\section*{Question}

A helium-like ion of nuclear charge $Z$ is in the state $1s2s\,{}^1S_0$ and decays to $1s^2\,{}^1S_0$ by emitting two electric-dipole photons. Derive the spectrum, the angular correlation and the total rate, and evaluate them for Li$^+$ with a screening correction.

\textbf{Model and conventions.} The electron charge is $-e$, the nucleus is fixed, and the motion is nonrelativistic. Screening is represented by one common effective charge,
\begin{equation}
H=h(1)+h(2),\qquad h=\frac{\mathbf p^2}{2m}-\frac{Z_*e^2}{4\pi\varepsilon_0 r},\qquad Z_*=Z-\sigma .
\label{model}
\end{equation}
For Li$^+$, $Z=3$, and the screening constant is an assumed parameter, $\sigma=0.8$. The numerical rates below therefore belong to this model. All orbitals are eigenfunctions of the same $h$, so they are mutually orthogonal. Orbital energies are $E_n$, with $E_{2p}=E_{2s}=E_2$.

The photons have angular frequencies $\omega_1=y\omega_0$ and $\omega_2=(1-y)\omega_0$, where $\hbar\omega_0=E_2-E_1=\tfrac38Z_*^2E_h$. The angle between their directions is $\theta$. A spectral density $dW/dy$ on $0<y<1$ counts each pair twice, once for each photon, so $W=\tfrac12\int_0^1(dW/dy)\,dy$.

In scaled units, lengths are in $a_0/Z_*$ and energies in $Z_*^2E_h$. Radial functions $P_{nl}(r)$ satisfy $\int P_{nl}^2\,dr=1$, and $R(a,b)=\int_0^\infty P_a\,r\,P_b\,dr$. The symbol $\sum_n$ over $np$ states includes the integral over the continuum.

\textbf{Result to be shown.}
\begin{equation}
\frac{dW}{dy}=2C\,Z_*^6\,y^3(1-y)^3S(y)^2,\qquad C=\frac{3^4}{2^{18}\pi}\,\alpha^6\frac{E_h}{\hbar},
\label{result}
\end{equation}
\begin{equation}
S(y)=\sum_n R(1s,np)R(np,2s)\left[\frac1{\epsilon_n-\epsilon_2+\frac38y}+\frac1{\epsilon_n-\epsilon_2+\frac38(1-y)}\right],
\label{S}
\end{equation}
with scaled energies $\epsilon_n$ and angular factor $1+\cos^2\theta$. For a single $2s$ electron the factor 2 in \eqref{result} is absent.

\section*{Solution A: quantised field and a sum over states}

\textbf{A1. Reduction to one electron.} The spatial parts of the initial and final states are $(|1s\,2s\rangle+|2s\,1s\rangle)/\sqrt2$ and $|1s\,1s\rangle$. The dipole operator $z_1+z_2$ leaves the spin singlet unchanged. With the intermediate state $(|1s\,np\rangle+|np\,1s\rangle)/\sqrt2$,
\begin{equation}
\langle 1s^2|z_1+z_2|1s\,np\rangle=\sqrt2\,\langle1s|z|np\rangle,\qquad
\langle1s\,np|z_1+z_2|1s\,2s\rangle=\langle np|z|2s\rangle .
\end{equation}
States $2s\,np$ can be reached from the initial state, but they have no dipole element to $1s^2$, because $\langle1s|2s\rangle=0$ and $\langle 1s|z|2s\rangle=0$. The energy of $1s\,np$ above the initial state is $E_n-E_2$. The pair amplitude is thus $\sqrt2$ times the one-electron amplitude, and the rate is twice the one-electron rate.

\textbf{A2. Second-order amplitude.} In the dipole approximation the coupling of one electron is $e\,\mathbf r\cdot\mathbf E$. In a volume $V$, the part of $\mathbf E$ that creates a photon has magnitude $\sqrt{\hbar\omega/2\varepsilon_0V}$ along the polarisation $\boldsymbol\epsilon$. Either photon may be emitted first. Since both end states are $S$ states, the sum over magnetic substates is isotropic, and the second-order matrix element has magnitude
\begin{equation}
|M|=\frac{e^2\hbar\sqrt{\omega_1\omega_2}}{2\varepsilon_0V}\,|\boldsymbol\epsilon_1\cdot\boldsymbol\epsilon_2|\,|Q|,
\end{equation}
\begin{equation}
Q=\sum_n\langle1s|z|np\rangle\langle np|z|2s\rangle\left[\frac1{E_n-E_2+\hbar\omega_1}+\frac1{E_n-E_2+\hbar\omega_2}\right].
\label{Q}
\end{equation}
The golden rule with mode density $V\omega^2d\omega\,d\Omega/(2\pi c)^3$ for each photon gives, after the energy delta function has fixed $\omega_2$,
\begin{equation}
\frac{d\Gamma}{d\omega_1d\Omega_1d\Omega_2}=\frac{e^4\omega_1^3\omega_2^3}{4\varepsilon_0^2(2\pi)^5c^6}\,(\boldsymbol\epsilon_1\cdot\boldsymbol\epsilon_2)^2Q^2 .
\end{equation}

\textbf{A3. Polarisations and angles.} Take one polarisation vector of each photon normal to the plane of the two directions and the other in that plane. The scalar products are then $1$, $0$, $0$ and $\cos\theta$, so
\begin{equation}
\sum_{\boldsymbol\epsilon_1,\boldsymbol\epsilon_2}(\boldsymbol\epsilon_1\cdot\boldsymbol\epsilon_2)^2=1+\cos^2\theta .
\end{equation}
Integration over both directions gives $8\pi^2\cdot\tfrac83$. With $e^2=4\pi\varepsilon_0\alpha\hbar c$,
\begin{equation}
\frac{d\Gamma}{d\omega_1}=\frac{8\alpha^2\hbar^2}{3\pi c^4}\,\omega_1^3\omega_2^3Q^2 .
\label{rateA}
\end{equation}

\textbf{A4. Scaling.} The angular integrals contribute $\tfrac13$, so $Q=a_0^2S/(3Z_*^4E_h)$. Inserting $\omega_0=\tfrac38Z_*^2E_h/\hbar$ and $E_h/\hbar=\alpha c/a_0$ into \eqref{rateA}, and multiplying by the factor 2 of step A1, gives \eqref{result}. The powers of $Z_*$ are $14$ from $\omega_0^7$ and $-8$ from $Q^2$, which leaves $Z_*^6$.

\textbf{A5. The sum over $np$.} Define $\kappa(y)=\tfrac12\sqrt{1+3y}$, so that $\epsilon_2-\tfrac38y=-\kappa^2/2$. Then
\begin{equation}
S(y)=s(\kappa(y))+s(\kappa(1-y)),\qquad s(\kappa)=\sum_n\frac{R(1s,np)R(np,2s)}{\epsilon_n+\kappa^2/2}.
\end{equation}
The sum over energy eigenstates is a matrix element of the resolvent of
\begin{equation}
h_1=-\frac12\frac{d^2}{dr^2}+\frac1{r^2}-\frac1r .
\end{equation}
This resolvent can be expanded in the Sturmian functions
\begin{equation}
F_n(r)=\frac{(2\kappa r)^2e^{-\kappa r}L^{(3)}_{n-2}(2\kappa r)}{\sqrt{n(n^2-1)}},\qquad n=2,3,\dots
\end{equation}
They obey $(h_1+\kappa^2/2)F_n=(\kappa n-1)F_n/r$ and $\int F_nF_{n'}\,dr/r=\delta_{nn'}$. Completeness of the Laguerre functions gives
\begin{equation}
\left(h_1+\tfrac{\kappa^2}2\right)^{-1}(r,r')=\sum_{n=2}^\infty\frac{F_n(r)F_n(r')}{\kappa n-1}.
\end{equation}
The overlaps follow from
\begin{equation}
\int_0^\infty x^3e^{-px}L^{(3)}_{n-2}(x)\,dx=n(n^2-1)A_n(p),\qquad A_n(p)=\frac{(p-1)^{n-2}}{p^{n+2}},
\end{equation}
by differentiation with respect to $p$. With $rP_{1s}=2r^2e^{-r}$ and $rP_{2s}=(r^2-\tfrac12r^3)e^{-r/2}/\sqrt2$,
\begin{equation}
s(\kappa)=\sum_{n=2}^\infty\frac{\sqrt2\,n(n^2-1)}{(2\kappa)^6(\kappa n-1)}\,\bigl[-A_n'(p_1)\bigr]\left[-A_n'(p_2)-\frac{A_n''(p_2)}{4\kappa}\right],
\label{sturm}
\end{equation}
where $p_1=(1+\kappa)/2\kappa$ and $p_2=(1+2\kappa)/4\kappa$. Successive terms contain the geometric factor
\begin{equation}
\left|\frac{(1-\kappa)(1-2\kappa)}{(1+\kappa)(1+2\kappa)}\right|<\frac19\qquad(\tfrac12<\kappa<1),
\end{equation}
so the series converges. As $y\to0$ the denominator $2\kappa-1=3y/(2\kappa+1)$ makes $S$ grow no faster than $1/y$. The spectrum then vanishes at least as fast as $y$, and its integral is finite.

\textbf{A6. Total rate.} Summing \eqref{sturm} through $n=16$ and integrating numerically,
\begin{equation}
I=\int_0^1y^3(1-y)^3S(y)^2\,dy=26.805.
\end{equation}
A single $2s$ electron in the field of a charge $Z$ has the rate
\begin{equation}
\Gamma_{2s}=\tfrac12CIZ^6=8.229\,Z^6\ \mathrm{s^{-1}},
\end{equation}
and the two-electron state has
\begin{equation}
W=CIZ_*^6=16.46\,(Z-\sigma)^6\ \mathrm{s^{-1}} .
\label{W}
\end{equation}

For the Li$^+$ model, $Z_*=2.2$ and $\hbar\omega_0=49.4$ eV. The rate is $W=1866\ \mathrm{s^{-1}}$, and $1/W=0.536$ ms. Relative to $\sigma=0$, screening multiplies the rate by $(Z_*/Z)^6=0.156$. From \eqref{W}, $d\ln W/d\sigma=-6/Z_*=-2.73$. The ratio $W/\Gamma_{2s}=2(1-\sigma/Z)^6$ tends to 2 as $Z\to\infty$ at fixed $\sigma$.

Compared with a spectrum in which $S(y)$ is held at its midpoint value $S(1/2)$, the full spectrum $dW/dy$ is much broader, as plotted here for the Li$^+$ model with $Z=3$ and $\sigma=0.8$. The two curves meet at $y=\tfrac12$, while at $y=\tfrac1{10}$ the full one is higher by a factor of 12.2, because $|S|$ is larger there.

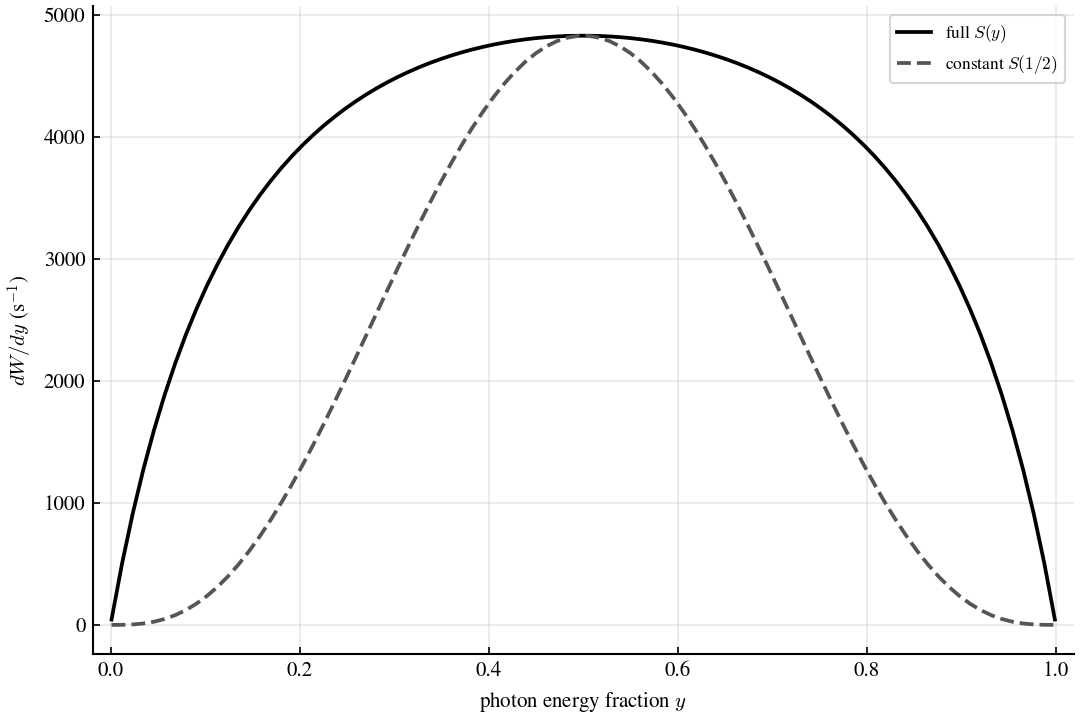

\section*{Solution B: driven dipole and an inhomogeneous equation}

\textbf{B1. Orbitals in a weak classical field.} Let a field $F\cos\omega_1t$ along $z$ act on both electrons, with $0<\omega_1<\omega_0$. To first order in $F$, the parts of the driven orbitals needed here are
\begin{align}
\phi_2(t)&=e^{-iE_2t/\hbar}\left[\phi_2-\tfrac12eF\chi_2e^{i\omega_1t}+\dots\right], & (h-E_2+\hbar\omega_1)\chi_2&=z\phi_2,\\
\phi_1(t)&=e^{-iE_1t/\hbar}\left[\phi_1-\tfrac12eF\chi_1e^{-i\omega_1t}+\dots\right], & (h-E_1-\hbar\omega_1)\chi_1&=z\phi_1 ,
\end{align}
where the subscripts 1 and 2 denote $1s$ and $2s$. The omitted terms carry the opposite frequency. Both equations have a unique bounded solution, because $E_2-\hbar\omega_1$ and $E_1+\hbar\omega_1$ lie below the lowest $p$ level.

\textbf{B2. Transition moment of the pair.} The two-electron states remain products of driven orbitals. Their dipole element is
\begin{equation}
\sqrt2\left[\langle\phi_1|z|\phi_2\rangle\langle\phi_1|\phi_1\rangle+\langle\phi_1|z|\phi_1\rangle\langle\phi_1|\phi_2\rangle\right]_t=\sqrt2\,\langle\phi_1(t)|z|\phi_2(t)\rangle ,
\end{equation}
since unitary evolution preserves orthonormality. The component varying as $e^{-i\omega_2t}$, with $\omega_2=\omega_0-\omega_1$, gives a transition moment of magnitude
\begin{equation}
|d|=\sqrt2\,\tfrac12e^2F|Q|,\qquad Q=\langle\phi_1|z|\chi_2\rangle+\langle\chi_1|z|\phi_2\rangle .
\end{equation}

\textbf{B3. Emission of the second photon.} A transition moment $d$ radiates spontaneously at the Einstein rate $\omega_2^3|d|^2/(3\pi\varepsilon_0\hbar c^3)$. The moment is parallel to the driving polarisation $\boldsymbol\epsilon_1$, so its emission along the unit vector $\mathbf n_2$ is proportional to $1-(\boldsymbol\epsilon_1\cdot\mathbf n_2)^2$. Summing over the two vectors $\boldsymbol\epsilon_1$ normal to the first photon's direction gives $2-\sin^2\theta=1+\cos^2\theta$.

\textbf{B4. From stimulated to spontaneous emission of the first photon.} A mode holding $N$ photons has energy $\tfrac12\varepsilon_0F^2V=N\hbar\omega_1$. Emission into it is proportional to $N+1$, so the spontaneous rate equals the stimulated rate at $N=1$, where $F^2=2\hbar\omega_1/(\varepsilon_0V)$. The number of modes in $d\omega_1$, both polarisations included, is $V\omega_1^2d\omega_1/(\pi^2c^3)$. Therefore
\begin{equation}
\frac{dW}{d\omega_1}=2\,\frac{e^4\omega_1^3\omega_2^3}{6\pi^3\varepsilon_0^2c^6}\,Q^2=2\,\frac{8\alpha^2\hbar^2}{3\pi c^4}\,\omega_1^3\omega_2^3Q^2 .
\label{rateB}
\end{equation}

\textbf{B5. Radial equation.} In scaled units $h$ is Hermitian, so the first term of $Q$ may be evaluated with the resolvent acting on $z\phi_1$. Each term is then $\tfrac13s(\kappa)$, with $\kappa=\tfrac12\sqrt{1+3y}$ for the first and $\kappa=\tfrac12\sqrt{4-3y}$ for the second, where
\begin{equation}
s(\kappa)=\int_0^\infty u\,rP_{2s}\,dr,\qquad \left(h_1+\tfrac{\kappa^2}2\right)u=2r^2e^{-r}.
\end{equation}
Here $h_1=-\tfrac12d^2/dr^2+1/r^2-1/r$. Direct differentiation gives
\begin{equation}
\left(h_1+\tfrac{\kappa^2}2\right)r^2e^{-ar}=\left[(2a-1)r+\tfrac12(\kappa^2-a^2)r^2\right]e^{-ar}.
\label{basic}
\end{equation}
Let $\nu=1/\kappa$, which lies between 1 and 2, and
\begin{equation}
G(a)=(a-\kappa)^{2-\nu}(a+\kappa)^{2+\nu},\qquad \frac{G'}{G}=\frac{2(2a-1)}{a^2-\kappa^2}.
\end{equation}
Superpose the functions $r^2e^{-ar}$ as
\begin{equation}
w(r)=\frac2{G(1)}\int_\kappa^1\frac{G(a)}{a^2-\kappa^2}\,r^2e^{-ar}\,da .
\end{equation}
In \eqref{basic} write $r^2e^{-ar}=-r\,\partial_ae^{-ar}$ and integrate by parts. The integrals cancel by the equation for $G'$, and $G(\kappa)=0$, so $(h_1+\kappa^2/2)w=re^{-r}$. Equation \eqref{basic} at $a=1$ then yields
\begin{equation}
u=\frac4{1-\kappa^2}\left[w-r^2e^{-r}\right].
\end{equation}
The projection on the $2s$ function is
\begin{equation}
\mu(a)=\int_0^\infty r^2e^{-ar}\,rP_{2s}\,dr=\frac{12\sqrt2\,(a-2)}{(a+\frac12)^6}.
\end{equation}
With $x=[(a-\kappa)/(1-\kappa)]^{2-\nu}$ as the new variable,
\begin{equation}
s(\kappa)=\frac4{1-\kappa^2}\left[\frac2{(1+\kappa)(2-\nu)}\int_0^1\left(\frac{a+\kappa}{1+\kappa}\right)^{1+\nu}\mu(a)\,dx-\mu(1)\right],
\label{laplace}
\end{equation}
where $a=\kappa+(1-\kappa)x^{1/(2-\nu)}$. No intermediate state has been summed.

\textbf{B6. Total rate.} With $S=s(\kappa(y))+s(\kappa(1-y))$ and $Q=a_0^2S/(3Z_*^4E_h)$, equation \eqref{rateB} becomes \eqref{result}. Expanding the resolvent in eigenstates of $h_1$ turns this $S$ into \eqref{S}. Interchanging the photons exchanges the two terms, so the spectrum is symmetric about $y=\tfrac12$. Numerical integration of \eqref{laplace} gives:

\begin{center}
\begin{tabular}{lcc}
Quantity & Solution A & Solution B\\
\hline
$S(1/10)$ & $-164.59$ & $-164.59$\\
$S(1/2)$ & $-47.122$ & $-47.122$\\
$I$ & $26.805$ & $26.805$\\
$W$ for the Li$^+$ model (s$^{-1}$) & $1866$ & $1866$\\
\end{tabular}
\end{center}

\section*{What each route assumes}

\textbf{Both routes} use the Hamiltonian \eqref{model} with its assumed $\sigma$, a fixed nucleus, nonrelativistic orbitals, the dipole approximation and the lowest order in the coupling that yields two photons. Within these premises the doubling of the one-electron rate at charge $Z_*$ follows from orbital orthogonality.

\textbf{Solution A} assumes a quantised field from the start, the golden rule for the joint emission of both photons, and completeness of the intermediate $p$ states. Completeness is used again when the resolvent is expanded in Sturmian functions.

\textbf{Solution B} assumes a classical driving field weak enough for first-order response, the Einstein rate for the induced transition moment, and the $N+1$ law for emission into an occupied mode. It replaces the sum over states by the bounded solution of a differential equation.